# Cell bias and its spread from SRAM power-up fingerprints

An SRAM array that is powered up without being written holds a bit pattern, its fingerprint. This page infers two parameters from the fingerprints of a few chips of one design: the mean power-up probability of the cells, and the variance of that probability over the array.

## Model and conventions

Each of $K$ chips is powered up and read once. Its array has $n$ positions, numbered alike on all chips. The bit $x_{ia}$ at position $i$ of chip $a$ is 1 with probability $p_i$ and 0 otherwise. The probability may depend on the position but not on the chip, and all bits are independent, across chips and across positions. The parameters are

$$P=\frac1n\sum_i p_i,\qquad W=\frac1n\sum_i (p_i-P)^2 .$$

The fractional Hamming distance of two chips is the number of positions at which they differ, divided by $n$. We write $M=K(K-1)/2$ for the number of chip pairs and $N=nK$ for the number of bits read. A hat marks a quantity calculated from the bits.

## The data

The values below were made for this exercise. They describe 5 chips with 65536 positions each, and every entry is rounded to a step $r$ = 0.0001.

| Chip | Fraction of ones | Distance to chip 2 | to chip 3 | to chip 4 | to chip 5 |
|---|---|---|---|---|---|
| 1 | 0.5012 | 0.4983 | 0.5008 | 0.5024 | 0.4994 |
| 2 | 0.4979 | – | 0.4971 | 0.5011 | 0.5003 |
| 3 | 0.5023 | – | – | 0.4988 | 0.5019 |
| 4 | 0.4991 | – | – | – | 0.4979 |
| 5 | 0.4986 | – | – | – | – |

**Problem.** Infer $P$ and $W$ with their standard errors. Then bound the share of positions whose $p_i$ could still be far from the value found.

## From parameters to distance

Two chips differ at position $i$ if one bit is 1 and the other 0. This happens in two ways, each with probability $p_i(1-p_i)$. The expected distance is therefore

$$D=\frac1n\sum_i 2p_i(1-p_i).$$

The mean of $p_i^2$ over positions is $P^2+W$, so

$$D=2P(1-P)-2W. \tag{1}$$

The same sum can be written with the deviations $e_i=p_i-\tfrac12$. Since $p_i(1-p_i)=\tfrac14-e_i^2$,

$$D=\tfrac12-2m,\qquad m=\frac1n\sum_i e_i^2=W+\left(P-\tfrac12\right)^2. \tag{2}$$

As $m$ is not negative, the expected distance cannot exceed one half, and it equals one half if and only if every $p_i$ is one half. A single measured distance can exceed one half, because it scatters about its expectation.

Equation (2) also shows what each kind of data contributes. The distance fixes the sum $m$. The fraction of ones then divides $m$ into a common shift, $(P-\tfrac12)^2$, and a spread over positions, $W$.

## Estimators

Let $\hat P$ be the mean of the $K$ fractions of ones and $\hat D$ the mean of the $M$ distances. Their expectations are $P$ and $D$. Putting them straight into (1) would give a slightly biased $W$, because $\hat P$ enters squared. A bit at position $i$ has variance $p_i(1-p_i)$, and the bits are independent, so

$$\operatorname{Var}\hat P=\frac{1}{N^2}\sum_i K\,p_i(1-p_i)=\frac{D}{2N}. \tag{3}$$

Hence the expectation of $\hat P(1-\hat P)$ is $P(1-P)-D/(2N)$. Adding back the missing term gives an estimator whose expectation is $W$ for any set of $p_i$:

$$\hat W=\hat P(1-\hat P)-\frac{\hat D}{2}\left(1-\frac1N\right). \tag{4}$$

The table yields

- $\hat P$ = 0.49982
- $\hat D$ = 0.49980
- $\hat W$ = 1.01 × 10⁻⁴

## How errors in the data carry through

### First order

Small errors $\delta P$ and $\delta D$ in the two averages change the estimate by

$$\delta W\approx(1-2\hat P)\,\delta P-\tfrac12\,\delta D,$$

where the factor $1-1/N$ has been set to one. At $\hat P=\tfrac12$ the first coefficient vanishes. The error of $W$ then comes from the distances, at half their size.

### Sampling error if every $p_i$ is one half

The estimates suggest the hypothesis $P=\tfrac12$, $W=0$, which means that every $p_i$ is one half. To test it we need the scatter of $\hat W$ under that hypothesis, and this can be found without linearising.

Put $y=x-\tfrac12$ for each bit. Each $y$ is $\pm\tfrac12$ with equal probability. The product of two different $y$ has mean zero and variance $\tfrac1{16}$. Two different products are uncorrelated, since at least one factor occurs in them just once and averages to zero.

Let $S$ be the sum of the products over all $N(N-1)/2$ pairs of bits, and $S_0$ the part from the $nM$ pairs that share a position. For two bits, $(x-x')^2=\tfrac12-2yy'$. Therefore

$$\hat D=\frac12-\frac{2S_0}{nM},\qquad \left(\hat P-\tfrac12\right)^2=\frac1{4N}+\frac{2S}{N^2}.$$

Inserted in (4), the constants cancel:

$$\hat W=\left(1-\frac1N\right)\frac{S_0}{nM}-\frac{2S}{N^2}.$$

The variance of $S_0$ is $nM/16$, that of $S$ is $N(N-1)/32$, and their covariance is $nM/16$. With $nM=N(K-1)/2$ this gives

$$\operatorname{Var}\hat W=\frac{1}{8N(K-1)}\left(1-\frac1N\right)\left(1-\frac1n\right). \tag{5}$$

The variance of $\hat D$ follows from $S_0$ as $1/(4nM)=1/[2N(K-1)]$. One quarter of it is the prefactor in (5), as the first-order rule predicts. The two brackets are the correction to that rule. For $n=1$ the variance is zero, as it must be: a single position has no spread.

The standard errors are

- $\sigma_P$ = 8.7 × 10⁻⁴, from (3) with $\hat D$ in place of $D$
- $\sigma_D$ = 6.2 × 10⁻⁴
- $\sigma_W$ = 3.1 × 10⁻⁴

### Rounding error

Each entry is off by at most $r/2$, and so is each average. Replacing $\hat P$ by $\hat P+a$ changes $\hat P(1-\hat P)$ by $a(1-2\hat P)-a^2$. The shift of $\hat W$ is therefore at most

$$\frac r2\left|1-2\hat P\right|+\frac{r^2}{4}+\frac r4 ,$$

which is 2.5 × 10⁻⁵ here. This is smaller than $\sigma_W$.

## Reading the result

$\hat P$ differs from one half by less than $\sigma_P$, and $\hat W$ differs from zero by less than $\sigma_W$. The data thus agree with an unbiased array in which every $p_i=\tfrac12$.

Agreement is not proof that the spread is zero. Two points matter when such a result is reported:

- $W$ itself is not negative, but $\hat W$ can be. A negative estimate should be kept as it stands, since setting it to zero would bias an average over several experiments.
- The spread of $p_i$ is $\sqrt W$. A variance equal to $\sigma_W$ corresponds to a spread of 0.018, which is much larger than $\sigma_W$ as a number.

## An upper limit that allows for bias

Equation (5) holds for $p_i=\tfrac12$. An upper limit must also cover arrays that are biased, so we need the variance of $\hat D$ for general $p_i$.

At one position, write $u=p(1-p)=\tfrac14-e^2$. The indicator that two chips differ has variance $2u(1-2u)$. Two chip pairs with one chip in common both differ with probability $p(1-p)^2+(1-p)p^2=u$, so their indicators have covariance $u-4u^2$. Pairs without a common chip are independent. Each pair shares one chip with $2(K-2)$ others. The average $h$ of the $M$ indicators thus has

$$\operatorname{Var}h=\frac{2u(1-2u)+2(K-2)\,u(1-4u)}{M}
=\frac{\tfrac14-4e^4+2(K-2)(e^2-4e^4)}{M}. \tag{6}$$

Dropping the negative terms in $e^4$ gives an upper bound. Averaged over positions, it depends on $m$ alone. For the estimator $\hat m=\tfrac14-\hat D/2$, whose expectation is $m$,

$$\operatorname{Var}\hat m\le V(m)=\frac{\tfrac14+2(K-2)m}{4nM}.$$

Cantelli's inequality states that a quantity with finite variance falls below its mean by $k$ standard deviations or more with probability at most $1/(1+k^2)$. For a risk 0.05 we set this probability equal to the risk, which gives $k$ = 4.36. Rounding can have lowered $\hat m$ by at most $r/4$, so we start from $m'=\hat m+r/4$, with $\hat m$ taken from the table. The limit $m_u$ solves

$$m_u-m'=k\sqrt{V(m_u)} .$$

With $A=k^2/(4nM)$ and $B=(K-2)A$, squaring and taking the root above $m'$ gives

$$m_u=m'+B+\sqrt{B^2+2Bm'+\tfrac A4}. \tag{7}$$

If the true $m$ were above $m_u$, the estimate would lie more than $k$ standard deviations too low, which has at most the chosen probability. So, with at least 95 percent confidence, $m\le m_u$ = 0.00150.

By (2), neither $W$ nor $(P-\tfrac12)^2$ can exceed $m$. Both the spread $\sqrt W$ and the shift $|P-\tfrac12|$ are therefore at most 0.039.

The limit also answers the last part of the problem. If a share $g$ of the positions has $|e_i|\ge t$, these positions alone contribute at least $gt^2$ to $m$, so $g\le m/t^2$. For $t$ = 0.1, at most 15 percent of the positions can have a $p_i$ that far from one half, at the same confidence.

## Planning a sharper measurement

By (5), $\sigma_W$ falls nearly as $1/\sqrt{nK(K-1)}$ when $n$ and $N$ are large. Extra chips add pairs as well as bits. With 10 chips of the same size, $\sigma_W$ would be 1.5 × 10⁻⁴, less than half its present value, although the number of bits has merely doubled.

Adding chips lowers $\sigma_W$ faster than enlarging the arrays does, for the same number of bits read. The figure shows $\sigma_W$ from (5), which holds for $p_i=\tfrac12$, with the array size fixed at 65536 positions on one curve and the number of chips fixed at 5 on the other. Twice the bits bring it down to 1.5 × 10⁻⁴ with more chips, but only to 2.2 × 10⁻⁴ with larger arrays.

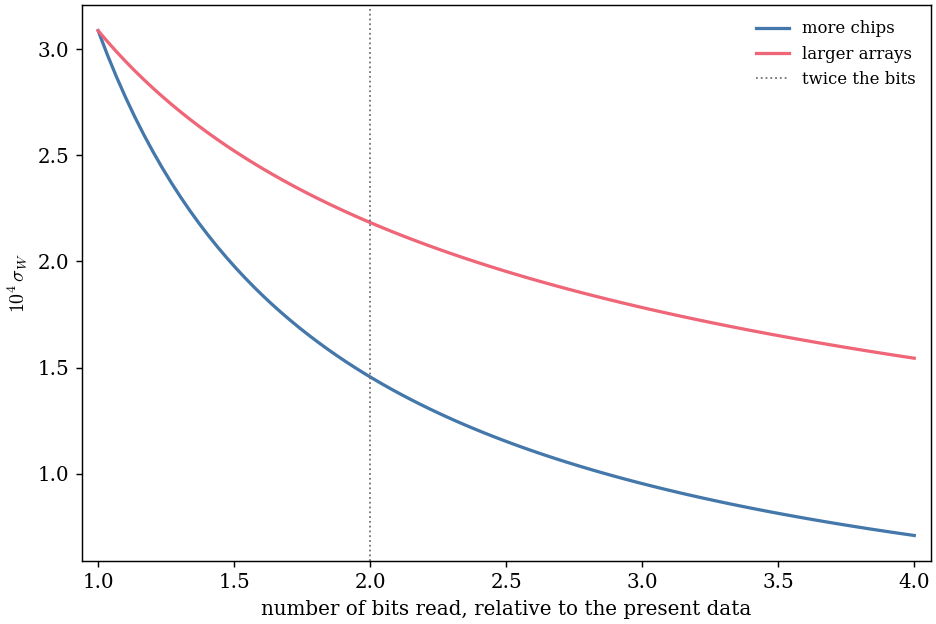

## Answer

- $P$ = 0.49982 with standard error 8.7 × 10⁻⁴
- $W$ = 1.01 × 10⁻⁴ with standard error 3.1 × 10⁻⁴
- Inferred model: $P=\tfrac12$ and $W=0$ within the errors, that is, every $p_i$ compatible with one half
- Root-mean-square deviation of $p_i$ from one half: at most 0.039, with at least 95 percent confidence